# The electrostatic step at a jellium edge

**Lecturer:** Jellium replaces the ions of a metal by a rigid positive background of uniform number density $n$. In the half-space version the background fills $x<0$ and ends sharply at $x=0$. We want the electrostatic energy of an electron at that edge, measured from its value deep inside.

**Student:** Electrostatic energy in which charge? Exchange and correlation also act on the electron.

**Lecturer:** In the mean charge of electrons and background together. Let $e>0$, let $n_b(x)$ be the background density and $n_e(x)$ the electron density. An electron has the electrostatic energy $v(x)=-e\Phi(x)$, where $\Phi$ is the electrostatic potential, so Poisson's equation reads

$$v''(x)=\frac{e^2}{\varepsilon_0}\,[\,n_b(x)-n_e(x)\,].$$

Exchange and correlation are not in $v$. They enter through $\epsilon(n)$, the ground-state energy per electron of the uniform neutral gas, which is the sum of kinetic, exchange and correlation energy. A prime on $\epsilon$ means $d/dn$.

## Problem 1: what the uniform gas supplies

**Lecturer:** Express the pressure $p$ and the chemical potential $\bar\mu$ of the uniform gas through $\epsilon(n)$, with $\bar\mu$ measured from the constant electrostatic energy inside. Then write $n\epsilon'$ in terms of $r_s$, defined by $n=3/(4\pi r_s^3a_0^3)$ with $a_0$ the bohr radius.

### Solution

**Student:** For $N$ electrons in volume $V$ the energy is $N\epsilon(N/V)$. At fixed $N$,

$$p=-\frac{\partial (N\epsilon)}{\partial V}=n^2\epsilon'.$$

For $\bar\mu$ I would differentiate $n\epsilon$. But that adds background along with the electrons, and I want the cost of an electron alone.

**Lecturer:** Put the zero of energy at the constant value of $v$ inside. Added background then sits at zero potential and costs nothing to first order, so the whole change belongs to the electrons:

$$\bar\mu=\frac{d(n\epsilon)}{dn}=\epsilon+n\epsilon'.$$

**Student:** And $n\propto r_s^{-3}$ gives $dn/n=-3\,dr_s/r_s$, hence

$$n\epsilon'=-\frac{r_s}{3}\frac{d\epsilon}{dr_s}.$$

## Problem 2: squeezing a slab

**Lecturer:** Take a neutral slab with background density $n$ between $x=-L/2$ and $x=L/2$. Change $n$ while the number of electrons per area, $S=nL$, stays fixed. Find $dE/dn$ for the ground-state energy $E$ per area in terms of $v$.

### Solution

**Student:** The electrons rearrange when the background is squeezed. I would need their new wavefunction.

**Lecturer:** Not to first order. The ground-state energy is stationary against changes of the normalized wavefunction. By the Hellmann–Feynman theorem, only the explicit dependence on $n_b$ counts. It sits in the attraction between electrons and background and in the self-repulsion of the background. Together they charge an added layer $\delta n_b$ with its energy in the full potential $\Phi=-v/e$:

$$\delta E=e\int\Phi\,\delta n_b\,dx=-\int v\,\delta n_b\,dx .$$

**Student:** Then I need $\delta n_b$. Inside, the density rises by $dn$. The thickness obeys $dL/dn=-L/n$, so each edge moves inward by $L\,dn/(2n)$ and removes $L\,dn/2$ particles per area of background there.

**Lecturer:** The charge density is finite, so $v$ is continuous at the edges and its edge value is well defined. By symmetry both edges have the same value $v_{\rm edge}$. Therefore

$$\frac{dE}{dn}=L\,v_{\rm edge}-\int_{-L/2}^{L/2}v\,dx=L\,(v_{\rm edge}-\bar v),$$

where $\bar v$ is the average of $v$ over the slab. A constant added to $v$ cancels, as it must for a neutral slab.

## Problem 3: the Budd–Vannimenus theorem

**Lecturer:** Let the slab become thick at fixed $n$ and deduce $v(0)-v(-\infty)$ for the half-space.

### Solution

**Student:** The energy of a thick slab is a bulk part plus two surfaces,

$$E=S\,\epsilon(n)+2\sigma(n)+R,$$

with $\sigma$ the surface energy per area and $R$ a remainder. Differentiating at fixed $S=nL$ gives

$$\frac{dE}{dn}=L\,n\epsilon'+2\frac{d\sigma}{dn}+\frac{dR}{dn}.$$

But I don't know $\sigma$, so how can the answer be free of it?

**Lecturer:** Set this equal to the result of Problem 2 and divide by $L$:

$$v_{\rm edge}-\bar v=n\epsilon'+\frac{2}{L}\frac{d\sigma}{dn}+\frac1L\frac{dR}{dn}.$$

The surface term falls as $1/L$. Our premises are that $(dR/dn)/L$ vanishes for $L\to\infty$, and that $v$ settles to a constant away from the edges, so that $\bar v$ tends to this deep value. What remains is

$$\boxed{\,v(0)-v(-\infty)=n\,\frac{d\epsilon}{dn}\,}$$

**Student:** So no approximation to exchange and correlation has been made?

**Lecturer:** None. We used the ground state, its stationarity and the two premises on the thick slab. If an approximate $\epsilon(n)$ is inserted, the step belongs to that approximate gas.

**Student:** I still distrust the sign. Why should a compressed gas raise $v$ at the edge?

**Lecturer:** Look at the force on the background. The field pushes a positive charge $e$ along $+x$ with force $-e\Phi'=v'$. The force per area on the half-space background is thus

$$\int_{-\infty}^{0}n\,v'\,dx=n\,[v(0)-v(-\infty)]=n^2\epsilon'=p .$$

Electrons under positive pressure push outward and pull the background with them. An outward force on positive charge means that $v$ rises, on balance, toward the edge.

## Problem 4: a surface that can be solved

**Student:** I would believe it sooner if someone solved a surface without using the theorem.

**Lecturer:** Do so in the Thomas–Fermi model. Its energy per electron is $\epsilon=\tfrac35E_F$ with $E_F\propto n^{2/3}$, and its electrons obey

$$E_F\,u(x)+v(x)=\mu,\qquad u=(n_e/n)^{2/3},$$

where $E_F$ is the deep value and $\mu$ is constant. Find $v(0)-v(-\infty)$ from Poisson's equation.

### Solution

**Student:** Deep inside $u=1$, so $v(x)-v(-\infty)=E_F(1-u)$. With $\kappa=e^2n/(\varepsilon_0E_F)$, Poisson's equation becomes

$$u''=\kappa\,(u^{3/2}-1)\quad(x<0),\qquad u''=\kappa\,u^{3/2}\quad(x>0).$$

I multiply by $u'$ and integrate. Deep inside $u=1$ and $u'=0$; far outside $u=0$ and $u'=0$. This gives

$$\tfrac12u'^2=\kappa\left(\tfrac25u^{5/2}-u+\tfrac35\right)\quad(x<0),\qquad \tfrac12u'^2=\tfrac25\kappa\,u^{5/2}\quad(x>0).$$

**Lecturer:** Both $u$ and $u'$ are continuous at the edge. What follows?

**Student:** The two right-hand sides agree at $x=0$, so $u(0)=\tfrac35$ and

$$v(0)-v(-\infty)=\tfrac25E_F .$$

The theorem predicts $n\epsilon'=\tfrac23\cdot\tfrac35E_F=\tfrac25E_F$. They agree, sign included.

## Problem 5: from the edge to the work function

**Lecturer:** The work function is $W=v(\infty)-\mu$, with $\mu=v(-\infty)+\bar\mu$. Use the theorem to remove everything that concerns the inner side of the surface, and find a lower bound on $W$.

### Solution

**Student:** I insert $\bar\mu=\epsilon+n\epsilon'$ and $v(-\infty)=v(0)-n\epsilon'$. The terms $n\epsilon'$ cancel:

$$W=[v(\infty)-v(0)]-\epsilon(n).$$

That only moves my ignorance into $v(\infty)-v(0)$.

**Lecturer:** But that difference depends on the outer tail alone. For $x>0$ there is no background, and neutrality makes $v'$ vanish far outside. One integration of Poisson's equation gives $v'(x)=(e^2/\varepsilon_0)\int_x^\infty n_e\,dx'$. A second one, with the order of integration exchanged, gives

$$v(\infty)-v(0)=\frac{e^2}{\varepsilon_0}\int_0^\infty x\,n_e(x)\,dx\;\ge 0,$$

provided that the integral converges. Hence

$$W\ge-\epsilon(n).$$

**Student:** Let me test the formula for $W$ on Problem 4. There $v(\infty)-v(0)=\tfrac35E_F$ and $\epsilon=\tfrac35E_F$, so $W=0$.

**Lecturer:** The Thomas–Fermi equation says the same directly: $u\to0$ far outside gives $v(\infty)=\mu$.

## Problem 6: jellium at the sodium density

**Lecturer:** Take $r_s=$ 3.93, the given sodium density, for an unpolarized gas. In hartree, with kinetic energy and exchange from the filled Fermi sphere,

$$\epsilon=\frac{C_k}{r_s^2}-\frac{C_x}{r_s}-\frac{A}{r_s+B},\qquad C_k=\frac{3}{10}\left(\frac{9\pi}{4}\right)^{2/3},\quad C_x=\frac{3}{4\pi}\left(\frac{9\pi}{4}\right)^{1/3}.$$

The last term is a model of correlation with assumed parameters $A=$ 0.44 and $B=$ 7.8. Find the electrostatic step at the edge, the bulk pressure and the lower bound on $W$.

### Solution

**Student:** From $n\epsilon'=-(r_s/3)\,d\epsilon/dr_s$,

$$v(0)-v(-\infty)=\frac{2C_k}{3r_s^2}-\frac{C_x}{3r_s}-\frac{r_s}{3}\frac{A}{(r_s+B)^2}\quad\text{(hartree)}.$$

In electronvolts the terms are:

| Part of $n\epsilon'$ | Value (eV) |
|---|---|
| kinetic | 1.30 |
| exchange | −1.06 |
| correlation (assumed model) | −0.114 |
| **sum: step at the edge** | **0.126** |

The sum is 9.7 percent of the kinetic term. Is that what "near zero pressure" means?

**Lecturer:** Yes, since the step is $p/n$. With $n=$ 2.65 × 10²⁸ m⁻³ the pressure is $p=$ 5.37 × 10⁸ Pa. In this model $p$ passes through zero at $r_s=$ 4.30. The given gas is denser than that and has positive pressure, so $v$ is higher at the edge than deep inside.

**Student:** The correlation parameters are assumed. Could another choice reverse the sign?

**Lecturer:** Kinetic energy and exchange alone give 0.240 eV. The sign reverses if the correlation part is negative and larger in magnitude than this. With the assumed parameters it is smaller.

The electrostatic step $v(0)-v(-\infty)$ is plotted against $r_s$, once with the model correlation at fixed $A=$ 0.44 and $B=$ 7.8, and once for kinetic energy and exchange alone. Both curves fall through zero as the gas becomes more dilute. Correlation lowers the step and moves the crossing to smaller $r_s$, but at the sodium density the step is still positive.

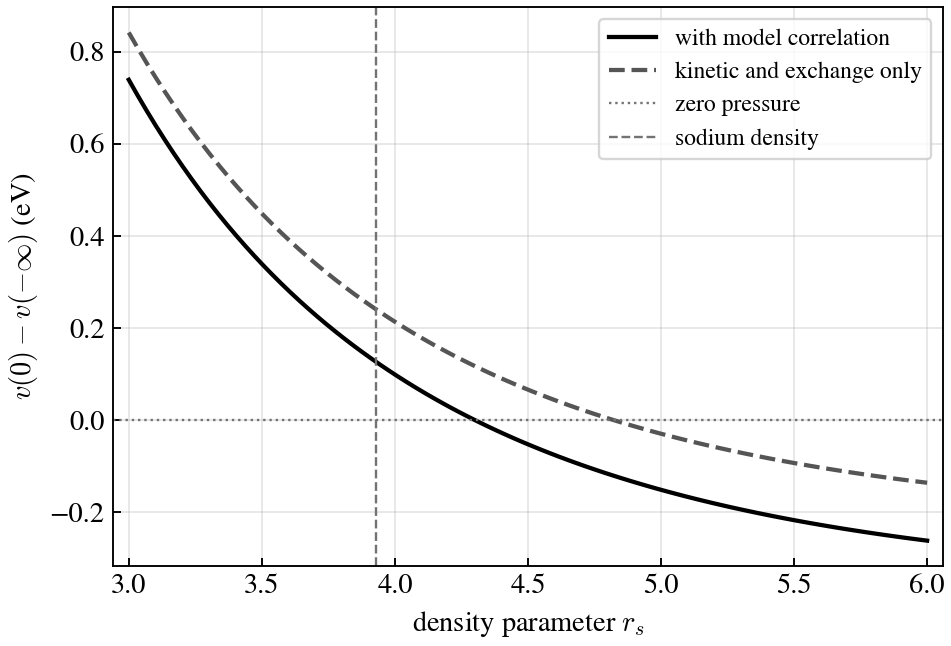

**Student:** Then the bound. The energy per electron is $\epsilon=$ −2.25 eV, so the work function of this jellium is at least 2.25 eV. The rest of $W$ comes from the electrons beyond the edge.

**Lecturer:** And the theorem fixes the inner part of the barrier without a surface calculation: for this model, $v(0)-v(-\infty)=$ 0.126 eV.